# Alloy scattering in the lowest subband of a thin channel

The atoms of a substitutional alloy A$_{1-x}$B$_x$ sit on a regular lattice, but the species on each site is random. I want the rate at which this randomness scatters an electron in the lowest subband of a channel of thickness $W$. The target is

$$\frac{1}{\tau}=\frac{3\,m\,x(1-x)\,\Omega\,U^2}{2W\hbar^3},$$

with $m$ the in-plane effective mass, $\Omega$ the crystal volume per substitutional site and $U$ the potential difference between the species, defined in premise 2.

## Premises and conventions

**1. Electron states.** The channel fills $0<z<W$ between infinitely high walls and has a large area $A$ with periodic boundary conditions in the plane. I take one valley with an isotropic, parabolic in-plane dispersion. With $\mathbf r=(\boldsymbol\rho,z)$, the envelope functions of subband $s=1,2,\dots$ are

$$\psi_{s\mathbf k}(\mathbf r)=\frac{e^{i\mathbf k\cdot\boldsymbol\rho}}{\sqrt A}\,\varphi_s(z),\qquad \varphi_s(z)=\sqrt{\frac2W}\,\sin\frac{s\pi z}{W}.$$

Their energies are $E_s+\hbar^2k^2/2m$, where $E_s=\hbar^2\pi^2s^2/(2m_zW^2)$ and $m_z$ is the mass along $z$. I write $\varepsilon=\hbar^2k^2/2m$ for the kinetic energy in the lowest subband.

**2. Site potential.** A site $j$ at $\mathbf R_j=(\boldsymbol\rho_j,z_j)$ acts on the envelope as a contact potential $\Omega\,u_j\,\delta(\mathbf r-\mathbf R_j)$. Here $u_j=U_A$ or $U_B$, according to the species, and $U=U_B-U_A$. The product $\Omega U$ is therefore the volume integral of the potential change when one A atom is replaced by a B atom. The potential does not act on spin.

**3. Randomness.** Each site holds B with probability $x$ and A with probability $1-x$, independently of all other sites. Angle brackets denote the average over these occupations.

**4. Lattice.** The sites lie on $N\ge4$ equally spaced planes, with spacing $d=W/N$ and positions

$$z_n=(n+\theta)d,\qquad n=0,\dots,N-1,\qquad 0\le\theta<1.$$

Each plane holds $Ad/\Omega$ sites, so that the $N$ planes together hold $AW/\Omega$ sites.

**5. Rate.** I use Fermi's golden rule, which is of second order in the disorder potential, and average it over the occupations. The level width $\hbar/\tau$ has to be small compared with $\varepsilon$.

## Step 1: separate the average crystal from the disorder

Let $c_j=1$ if site $j$ holds B and $c_j=0$ if it holds A. With $\bar u=(1-x)U_A+xU_B$, I can write

$$u_j=\bar u+U(c_j-x).$$

For $c_j=1$ the right side is $\bar u+(1-x)(U_B-U_A)=U_B$. For $c_j=0$ it is $\bar u-x(U_B-U_A)=U_A$. Both cases are reproduced.

The term $\bar u$ is the same on every site. I assign it to the average crystal, whose bands define $m$, $m_z$ and the zero of energy. What remains is the perturbation

$$V(\mathbf r)=\Omega U\sum_j(c_j-x)\,\delta(\mathbf r-\mathbf R_j).$$

Since $\langle c_j\rangle=x$, its average is zero.

## Step 2: correlations of the occupations

For one site, the two possible deviations $1-x$ and $-x$ occur with probabilities $x$ and $1-x$. Hence

$$\langle(c_j-x)^2\rangle=x(1-x)^2+(1-x)x^2=x(1-x).$$

For two different sites, independence lets me factor the average into $\langle c_i-x\rangle\langle c_j-x\rangle=0$. Together,

$$\langle(c_i-x)(c_j-x)\rangle=x(1-x)\,\delta_{ij}.$$

## Step 3: the averaged squared matrix element

Let the electron go from $\mathbf k$ to $\mathbf k'$ within subband 1, and let $\mathbf q=\mathbf k'-\mathbf k$. The delta functions evaluate the envelopes at the sites:

$$M_{\mathbf k'\mathbf k}=\frac{\Omega U}{A}\sum_j(c_j-x)\,e^{-i\mathbf q\cdot\boldsymbol\rho_j}\,\varphi_1(z_j)^2.$$

The squared modulus is a double sum over sites:

$$\langle|M_{\mathbf k'\mathbf k}|^2\rangle=\frac{\Omega^2U^2}{A^2}\sum_{i,j}\langle(c_i-x)(c_j-x)\rangle\,e^{-i\mathbf q\cdot(\boldsymbol\rho_i-\boldsymbol\rho_j)}\varphi_1(z_i)^2\varphi_1(z_j)^2.$$

Step 2 removes all terms with $i\ne j$. In the terms with $i=j$ the phase factor is 1, so

$$\langle|M_{\mathbf k'\mathbf k}|^2\rangle=\frac{\Omega^2U^2}{A^2}\,x(1-x)\sum_j\varphi_1(z_j)^4.$$

The wave vectors have dropped out. The averaged scattering strength is the same for every angle and every momentum transfer.

## Step 4: the sum over atomic planes

I collect the sites plane by plane:

$$\sum_j\varphi_1(z_j)^4=\frac{Ad}{\Omega}\,\frac{4}{W^2}\sum_{n=0}^{N-1}\sin^4\alpha_n,\qquad \alpha_n=\frac{\pi(n+\theta)}{N}.$$

The fourth power of the sine is

$$\sin^4\alpha=\frac38-\frac12\cos2\alpha+\frac18\cos4\alpha.$$

The cosine sums are real parts of geometric sums. For an integer $p$ that is not a multiple of $N$,

$$\sum_{n=0}^{N-1}e^{2\pi ip(n+\theta)/N}=e^{2\pi ip\theta/N}\,\frac{1-e^{2\pi ip}}{1-e^{2\pi ip/N}}=0.$$

The two cosines correspond to $p=1$ and $p=2$, neither of which is a multiple of $N$ when $N\ge4$. Both sums vanish, whatever the offset $\theta$, and the constant term leaves

$$\sum_{n=0}^{N-1}\sin^4\alpha_n=\frac{3N}{8}.$$

With $Nd=W$ this gives

$$\sum_j\varphi_1(z_j)^4=\frac{Ad}{\Omega}\,\frac{4}{W^2}\,\frac{3N}{8}=\frac{A}{\Omega}\,\frac{3}{2W}.$$

The factor $3/(2W)$ equals $\int_0^W\varphi_1^4\,dz$, so replacing the plane sum by an integral introduces no error here. The squared matrix element becomes

$$\langle|M_{\mathbf k'\mathbf k}|^2\rangle=\frac{S}{A},\qquad S=\frac{3\,x(1-x)\,\Omega\,U^2}{2W}.$$

## Step 5: sum over final states

I first take $\varepsilon$ below the subband separation

$$\Delta=E_2-E_1=\frac{3\pi^2\hbar^2}{2m_zW^2}.$$

Energy conservation then leaves final states in subband 1. The golden rule reads

$$\frac1\tau=\frac{2\pi}{\hbar}\sum_{\mathbf k'}\frac{S}{A}\,\delta(\varepsilon_{\mathbf k'}-\varepsilon_{\mathbf k}).$$

The sum runs over one spin direction, because the perturbation conserves spin. For large $A$ the allowed wave vectors have density $A/(4\pi^2)$ in the plane. From $\varepsilon'=\hbar^2k'^2/2m$ I have $k'\,dk'=m\,d\varepsilon'/\hbar^2$, and therefore

$$\sum_{\mathbf k'}\delta(\varepsilon_{\mathbf k'}-\varepsilon_{\mathbf k})=\frac{A}{4\pi^2}\int_0^{2\pi}d\phi\int_0^\infty\frac{m}{\hbar^2}\,\delta(\varepsilon'-\varepsilon)\,d\varepsilon'=\frac{Am}{2\pi\hbar^2}.$$

The area cancels against the one in the matrix element:

$$\boxed{\frac1\tau=\frac{mS}{\hbar^3}=\frac{3\,m\,x(1-x)\,\Omega\,U^2}{2W\hbar^3}},\qquad 0<\varepsilon<\Delta.$$

The energy has disappeared for two reasons: the squared matrix element does not depend on the wave vectors, and the density of states of a parabolic two-dimensional subband is constant. At fixed $m$, $\Omega$ and $U$, the rate is largest at $x=1/2$ and falls as $1/W$ when the channel is made thicker.

The units also agree. The product $m\Omega U^2/W$ has the units of mass × area × energy squared. Since mass × area equals energy × time squared, this is energy cubed × time squared. Division by $\hbar^3$ leaves an inverse time.

## Step 6: what happens at the second subband

The range $\varepsilon<\Delta$ matters, and I can find the change at its upper end with the same method. For a transition from subband 1 to subband 2, $\varphi_1^2$ in the matrix element is replaced by $\varphi_1\varphi_2$. The plane sum now contains

$$\sin^2\alpha\,\sin^22\alpha=\frac14\left(1-\frac12\cos2\alpha-\cos4\alpha+\frac12\cos6\alpha\right).$$

The cosines correspond to $p=1,2,3$ and sum to zero for $N\ge4$. The sum over planes is $N/4$, so that

$$\sum_j\varphi_1(z_j)^2\varphi_2(z_j)^2=\frac{Ad}{\Omega}\,\frac4{W^2}\,\frac N4=\frac{A}{\Omega W}.$$

Subband 2 has the same in-plane mass by premise 1 and hence the same density of states. Once $\varepsilon>\Delta$, it adds

$$\frac1{\tau_{12}}=\frac{m\,x(1-x)\,\Omega\,U^2}{W\hbar^3}=\frac23\,\frac1\tau.$$

Between the thresholds of subbands 2 and 3, the total rate out of a subband-1 state is therefore $5/3$ of the boxed value. The rate is constant between thresholds and steps up at $\varepsilon=\Delta$.

## Step 7: momentum relaxation and mobility

For transport I need the rate at which momentum is lost. I let all electrons occupy subband 1 with $\varepsilon<\Delta$, take alloy disorder as the sole scattering mechanism, and apply a weak uniform in-plane field $\mathbf F$. Let $f_{\mathbf k}$ be the occupation of a state. The transition rate

$$w_{\mathbf k'\mathbf k}=\frac{2\pi S}{\hbar A}\,\delta(\varepsilon_{\mathbf k'}-\varepsilon_{\mathbf k})$$

is symmetric in its two indices. The Pauli factors therefore cancel between gain and loss:

$$w_{\mathbf k'\mathbf k}\left[f_{\mathbf k'}(1-f_{\mathbf k})-f_{\mathbf k}(1-f_{\mathbf k'})\right]=w_{\mathbf k'\mathbf k}\,(f_{\mathbf k'}-f_{\mathbf k}).$$

I multiply by $\hbar\mathbf k$ and sum over $\mathbf k$ and $\mathbf k'$. In the gain term, $w_{\mathbf k'\mathbf k}$ is the same for $\mathbf k$ and $-\mathbf k$, so the contributions of these two states cancel. The loss term contains $\sum_{\mathbf k'}w_{\mathbf k'\mathbf k}=1/\tau$. For $N_e$ electrons of charge $-e$ with total momentum $\mathbf P$,

$$\frac{d\mathbf P}{dt}=-eN_e\mathbf F-\frac{\mathbf P}{\tau}.$$

The momentum relaxation time is thus equal to the scattering time. Setting the derivative to zero gives the drift velocity $\mathbf P/(N_em)=-e\tau\mathbf F/m$. The mobility is

$$\mu=\frac{e\tau}{m}=\frac{2eW\hbar^3}{3m^2x(1-x)\Omega U^2}.$$

No average over the electron distribution is needed, because $\tau$ has the same value for every occupied state.

## Numerical illustration: a germanium–tin model channel

I take a Ge$_{1-x}$Sn$_x$ channel with tin fraction x = 0.08 and thickness 8 nm. The remaining parameters are assumed, so the results belong to this model:

- in-plane mass and mass along $z$, both 0.1 free-electron masses;
- site potential difference $U$ = 0.5 eV;
- a cubic diamond lattice stacked along [001], with 56 atomic planes across the channel.

In this lattice, with cubic edge $a$, the planes are $a/4$ apart and the cube $a^3$ contains eight sites. Thus $d=a/4$ and $\Omega=a^3/8=8d^3$. The plane spacing is 0.143 nm, and the volume per site is 0.0233 nm³.

For an electron with kinetic energy $\varepsilon$ = 20 meV, I first check the range. The subband separation is $\Delta$ = 176 meV, which exceeds $\varepsilon$, so the boxed formula applies:

| Quantity | Model value |
|---|---|
| Disorder factor $x(1-x)$ | 0.0736 |
| Scattering rate $1/\tau$ | 1.60 × 10¹¹ s⁻¹ |
| Scattering time $\tau$ | 6.23 ps |
| Level width $\hbar/\tau$ | 0.106 meV |
| Alloy-limited mobility $\mu$ | 1.10 × 10⁵ cm²/(V s) |

The level width is less than one tenth of the kinetic energy, in line with premise 5. For this model channel, alloy disorder gives a scattering time of 6.23 ps throughout the range $0<\varepsilon<\Delta$ in which premise 5 is met.

The plot below shows the boxed rate against the tin fraction for channels 4, 8 and 16 nm thick, with $m$, $\Omega$ and $U$ held at the values of the model channel and $\varepsilon$ = 20 meV. Each curve is symmetric about its maximum at $x=1/2$ and vanishes for the pure crystals, where no disorder is left. Doubling the thickness halves the rate at every composition.

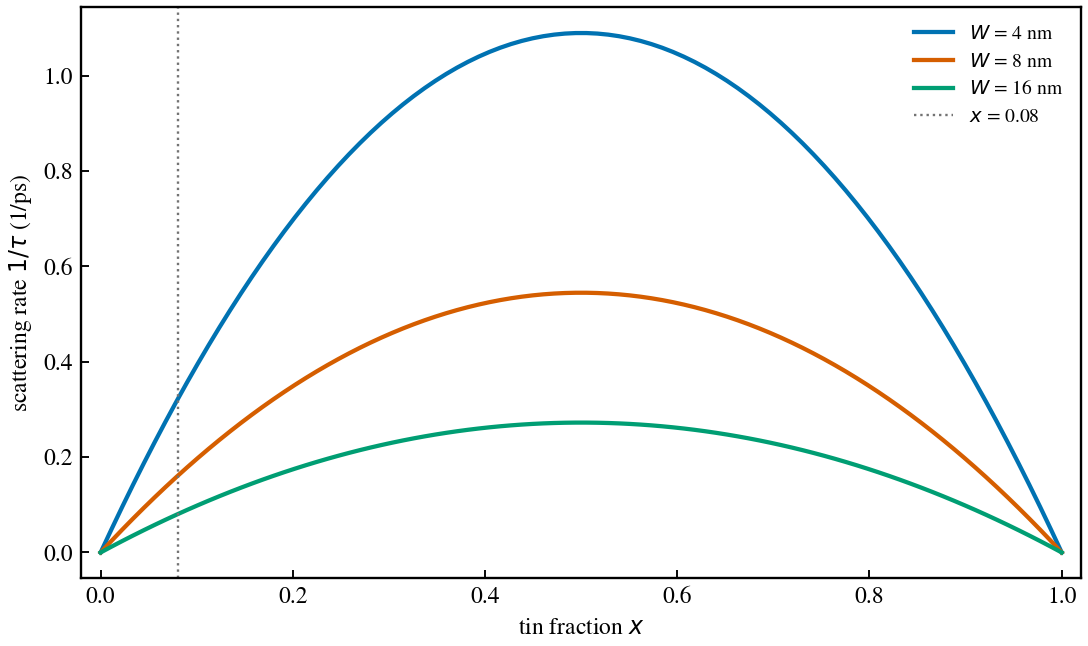

